# Random twisting of a hole with finite directional memory

## Premises and conventions

I want the sideways wander of a deep etched hole whose direction is disturbed at random and pulled back towards the vertical. Depth $z$ is measured downwards from the top of the hole. The lateral position of the hole axis in one horizontal direction is $x(z)$, and its slope is

$$t(z)=\frac{dx}{dz}.$$

The symbol $t$ is a dimensionless slope here and does not denote time. My premises are these.

1. The axis, once formed at a given depth, stays where it is. The curve $x(z)$ is therefore the track left by the etch front.
2. Without disturbances the slope relaxes towards zero at the rate $1/\ell$ per unit depth. The constant $\ell$ is the directional memory length.
3. Disturbances add to the slope as white noise. Their accumulated sum $W(z)$, with $W(0)=0$, has independent Gaussian increments of mean zero, and the increment over a depth $\Delta$ has variance $q\Delta$. The constant $q$ has the unit of an inverse length.
4. The hole starts vertical on its intended axis: $t(0)=0$ and $x(0)=0$.

Averages $\langle\cdot\rangle$ run over many holes that obey the same premises with independent disturbances. The equation for the slope is

$$dt=-\frac{t}{\ell}\,dz+dW. \tag{1}$$

The noise multiplies a constant and not the slope itself, so (1) has the same meaning in the Itô and Stratonovich conventions.

## The slope as a sum of fading disturbances

I multiply (1) by the smooth, non-random factor $e^{z/\ell}$. The ordinary product rule holds for such a factor, and the relaxation term cancels:

$$d\left(e^{z/\ell}t\right)=e^{z/\ell}\left(dt+\frac{t}{\ell}dz\right)=e^{z/\ell}\,dW.$$

Summing from the top, where $t=0$, and dividing by $e^{z/\ell}$ gives

$$t(z)=\int_0^z e^{-(z-s)/\ell}\,dW(s). \tag{2}$$

A disturbance received at depth $s$ thus survives in the slope at depth $z$ with the weight $e^{-(z-s)/\ell}$.

## The lateral displacement

I integrate (1) itself from the top to depth $z$. Since $\int_0^z t\,ds=x(z)$,

$$t(z)=-\frac{x(z)}{\ell}+W(z),\qquad\text{so}\qquad x(z)=\ell\,[W(z)-t(z)].$$

With $W(z)=\int_0^z dW(s)$ and (2) this becomes

$$x(z)=\ell\int_0^z\left[1-e^{-(z-s)/\ell}\right]dW(s). \tag{3}$$

The weight has a direct reading. A unit change of slope at depth $s$ decays on the way down, and the displacement it leaves is $\int_s^z e^{-(w-s)/\ell}dw=\ell[1-e^{-(z-s)/\ell}]$. One disturbance can therefore move the axis by less than $\ell$ times its own size, however deep the hole becomes.

## Variance of a weighted sum of noise

Both (2) and (3) have the form $\int_0^z f(s)\,dW(s)$ with a continuous, non-random $f$. I divide the depth into slabs of thickness $\Delta$ and replace $f$ by a constant $f_i$ in each slab. The sum $\sum_i f_i\,\Delta W_i$ has mean zero. The increments are independent, so the cross terms average to zero:

$$\left\langle\Big(\sum_i f_i\,\Delta W_i\Big)^2\right\rangle=\sum_i f_i^2\,q\Delta .$$

Two such step approximations $f_a$ and $f_b$ give sums whose difference has variance $q\int_0^z(f_a-f_b)^2ds$. This tends to zero as the slabs shrink, because $f$ is continuous on a finite interval. The sums therefore converge in mean square, and

$$\left\langle\Big(\int_0^z f\,dW\Big)^2\right\rangle=q\int_0^z f(s)^2\,ds. \tag{4}$$

The sums are Gaussian, and a mean-square limit of Gaussian variables is Gaussian. Hence $x(z)$ and $t(z)$ are Gaussian with mean zero.

## The lateral variance

Let $\sigma^2(z)=\langle x^2\rangle$. I apply (4) to (3) and substitute $v=(z-s)/\ell$, so that $ds=-\ell\,dv$ and $v$ runs from $z/\ell$ to 0:

$$\sigma^2(z)=q\ell^2\int_0^z\left[1-e^{-(z-s)/\ell}\right]^2ds=q\ell^3\int_0^{z/\ell}\left(1-e^{-v}\right)^2dv.$$

Expanding the square,

$$\int_0^{u}\left(1-2e^{-v}+e^{-2v}\right)dv=u-2\left(1-e^{-u}\right)+\tfrac12\left(1-e^{-2u}\right)\equiv G(u),\qquad u=\frac{z}{\ell}. \tag{5}$$

In terms of depth the result is

$$\boxed{\;\sigma^2(z)=q\ell^2\left[z-2\ell\left(1-e^{-z/\ell}\right)+\frac{\ell}{2}\left(1-e^{-2z/\ell}\right)\right]\;} \tag{6}$$

The unit is right: $q\ell^2$ is a length and so is the bracket.

## A second route through the moments

I check (6) by following averages from one depth to the next, without the explicit solution. Over a thin slab $dz$ the slope changes by $-t\,dz/\ell+dW$, up to terms that do not affect the averages at order $dz$. The new increment $dW$ is independent of $t(z)$ and $x(z)$, which are built from earlier increments. The displacement changes by $t\,dz$ plus a remainder whose averages with $x$, $t$ and $dW$ are of order $dz^2$. Keeping terms of order $dz$, including $\langle dW^2\rangle=q\,dz$, I get

$$\frac{d\langle t^2\rangle}{dz}=-\frac{2}{\ell}\langle t^2\rangle+q,\qquad
\frac{d\langle xt\rangle}{dz}=\langle t^2\rangle-\frac{1}{\ell}\langle xt\rangle,\qquad
\frac{d\langle x^2\rangle}{dz}=2\langle xt\rangle .$$

All three averages vanish at the top. The first equation gives

$$\langle t^2\rangle=\frac{q\ell}{2}\left(1-e^{-2z/\ell}\right). \tag{7}$$

I put this into the second equation and multiply by $e^{z/\ell}$:

$$\frac{d}{dz}\left(e^{z/\ell}\langle xt\rangle\right)=\frac{q\ell}{2}\left(e^{z/\ell}-e^{-z/\ell}\right).$$

Integrating from zero,

$$e^{z/\ell}\langle xt\rangle=\frac{q\ell^2}{2}\left(e^{z/\ell}+e^{-z/\ell}-2\right),\qquad
\langle xt\rangle=\frac{q\ell^2}{2}\left(1-e^{-z/\ell}\right)^2 .$$

The third equation then reads $d\sigma^2/dz=q\ell^2(1-e^{-z/\ell})^2$. Its integral from the top is the one evaluated in (5), so the two routes agree.

## Shallow and deep limits

For $u\to0$ I expand the exponentials in (5). The terms in $u$ and $u^2$ cancel, which leaves

$$G(u)=\frac{u^3}{3}-\frac{u^4}{4}+\dots,\qquad \sigma^2\to\frac{q z^3}{3}\quad(z\ll\ell).$$

The memory length drops out of this leading term: the slope has not yet had the depth to relax, and it performs a free random walk.

For large $u$ I collect the constants in (5):

$$G(u)=u-\frac32+2e^{-u}-\frac12e^{-2u}. \tag{8}$$

Hence $\sigma^2\to q\ell^2z$ in the sense that the ratio of the two sides tends to one. The straight line that the variance approaches is shifted in depth:

$$\sigma^2\simeq q\ell^2\left(z-\tfrac32\ell\right)\quad(z\gg\ell).$$

The standard deviation of the displacement now grows as $\sqrt z$ instead of $z^{3/2}$, as in a random walk of the position itself.

For $v>0$ the factor $1-e^{-v}$ is smaller than both $v$ and 1. Squaring and integrating gives

$$\sigma^2<\frac{qz^3}{3},\qquad \sigma^2<q\ell^2z\qquad(z>0).$$

Each leading law is thus an upper bound at every depth. The bounds meet where $z^3/3=\ell^2z$, that is at $z=\sqrt3\,\ell$. There (6) gives 0.329 times their common value.

The full variance leaves the cubic law gradually and bends over towards the linear one, staying below both, with a clear gap where the two laws cross at $z=\sqrt3\,\ell$. Plotted on logarithmic axes is $\sigma^2/(q\ell^3)$ against $u=z/\ell$ for the vertical start, so the curves hold for any fixed $q$ and $\ell$.

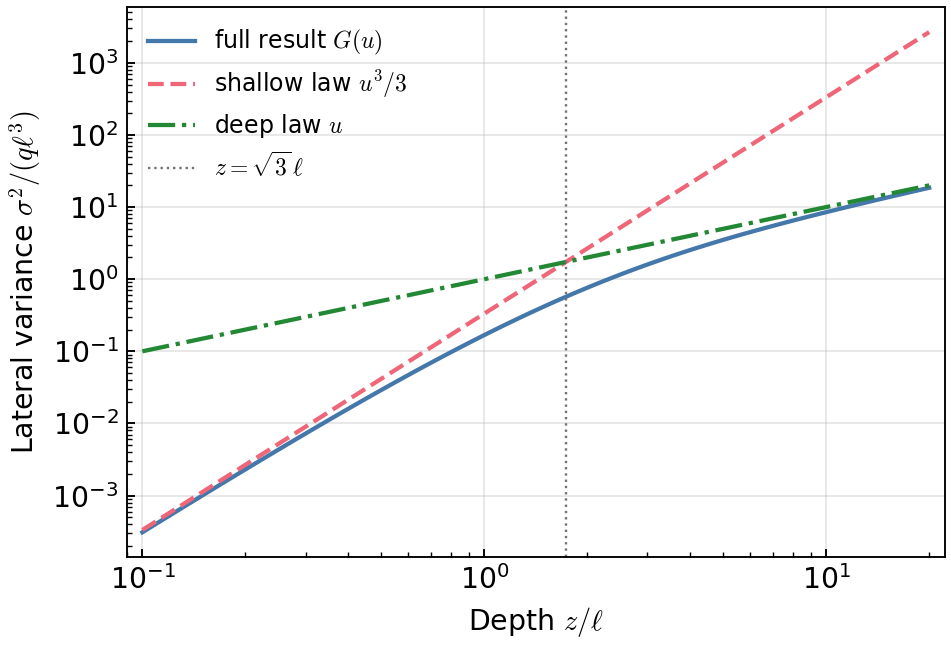

The local power of depth follows from $G'(u)=(1-e^{-u})^2$:

$$p(u)=\frac{d\ln\sigma^2}{d\ln z}=\frac{u\,(1-e^{-u})^2}{G(u)}. \tag{9}$$

It tends to 3 for $u\to0$ and to 1 for $u\to\infty$.

## Which depths produce the displacement

The integral before (5) adds the variance slab by slab. Disturbances received in the lowest part of the hole, of thickness $d\le z$, correspond to $0<v<d/\ell$. Their share of the final variance is

$$\frac{G(d/\ell)}{G(z/\ell)}. \tag{10}$$

Disturbances close to the bottom have changed the slope but have had little depth over which to move the axis.

## What the vertical start contributes

If the hole instead starts with a random slope $t_0$ of mean zero, independent of the later noise, the solution of (1) gains the term $t_0e^{-z/\ell}$. Its integral adds $t_0\ell(1-e^{-z/\ell})$ to $x$, and the variance gains

$$\langle t_0^2\rangle\,\ell^2\left(1-e^{-z/\ell}\right)^2,$$

which stays below $\langle t_0^2\rangle\ell^2$. In particular, let the starting slope already have the deep-hole variance $q\ell/2$ from (7). Adding the extra term to (6) gives

$$\sigma^2_{\text{stat}}=q\ell^2\left[z-\ell\left(1-e^{-z/\ell}\right)\right].$$

For small $z$ this begins as $q\ell z^2/2$ and not as $qz^3/3$. The cubic law therefore depends on the vertical start, while the leading deep law $q\ell^2z$ is the same for both starts.

## Two horizontal directions

I now take a second horizontal coordinate $y$ that obeys the same premises with the same $q$ and $\ell$ and with independent noise. Then $x$ and $y$ at the bottom are independent Gaussian variables of variance $\sigma^2$. The distance $\rho=\sqrt{x^2+y^2}$ from the intended axis has the mean square $2\sigma^2$. Integrating the joint density over rings of area $2\pi\rho\,d\rho$ gives the probability of a miss by more than $r$:

$$P(\rho>r)=\int_r^\infty\frac{\rho}{\sigma^2}\,e^{-\rho^2/2\sigma^2}\,d\rho=e^{-r^2/2\sigma^2}. \tag{11}$$

## Numerical illustration: a deep oxide hole

I take a model oxide hole of depth $z=$ 10 µm with memory length $\ell=$ 2 µm, so $u=$ 5.0. For the noise strength I use an assumed value $q=$ 10 m⁻¹, and for the permitted radial miss at the bottom an assumed $r=$ 40 nm. The results belong to this model.

Equation (5) gives $G=$ 3.513. The standard deviation in one horizontal direction is then

$$\sigma=\sqrt{q\ell^3G(u)},$$

which is **16.8 nm**. The related quantities are:

| Quantity at the bottom | Value |
|---|---|
| $\sigma$ from (6) | 16.8 nm |
| Shifted line, $\sqrt{q\ell^2(z-3\ell/2)}$ | 16.7 nm |
| Deep law, $\sqrt{q\ell^2z}$ | 20 nm |
| Shallow law, $\sqrt{qz^3/3}$ | 57.7 nm |
| Root-mean-square slope from (7) | 0.00316 |
| Root-mean-square radial miss, $\sqrt2\,\sigma$ | 23.7 nm |
| Local power $p$ of the variance from (9) | 1.40 |

The local power lies between 1 and 3: this hole is still on its way from the cubic to the linear law. By (10), the lowest 2 µm of the hole supplies 4.78 % of the final variance. From (11), the fraction of holes that miss by more than 40 nm is 0.0581. Since $\sigma\propto\sqrt q$ at fixed $z$ and $\ell$, halving this displacement through $q$ alone requires a fourfold reduction of $q$.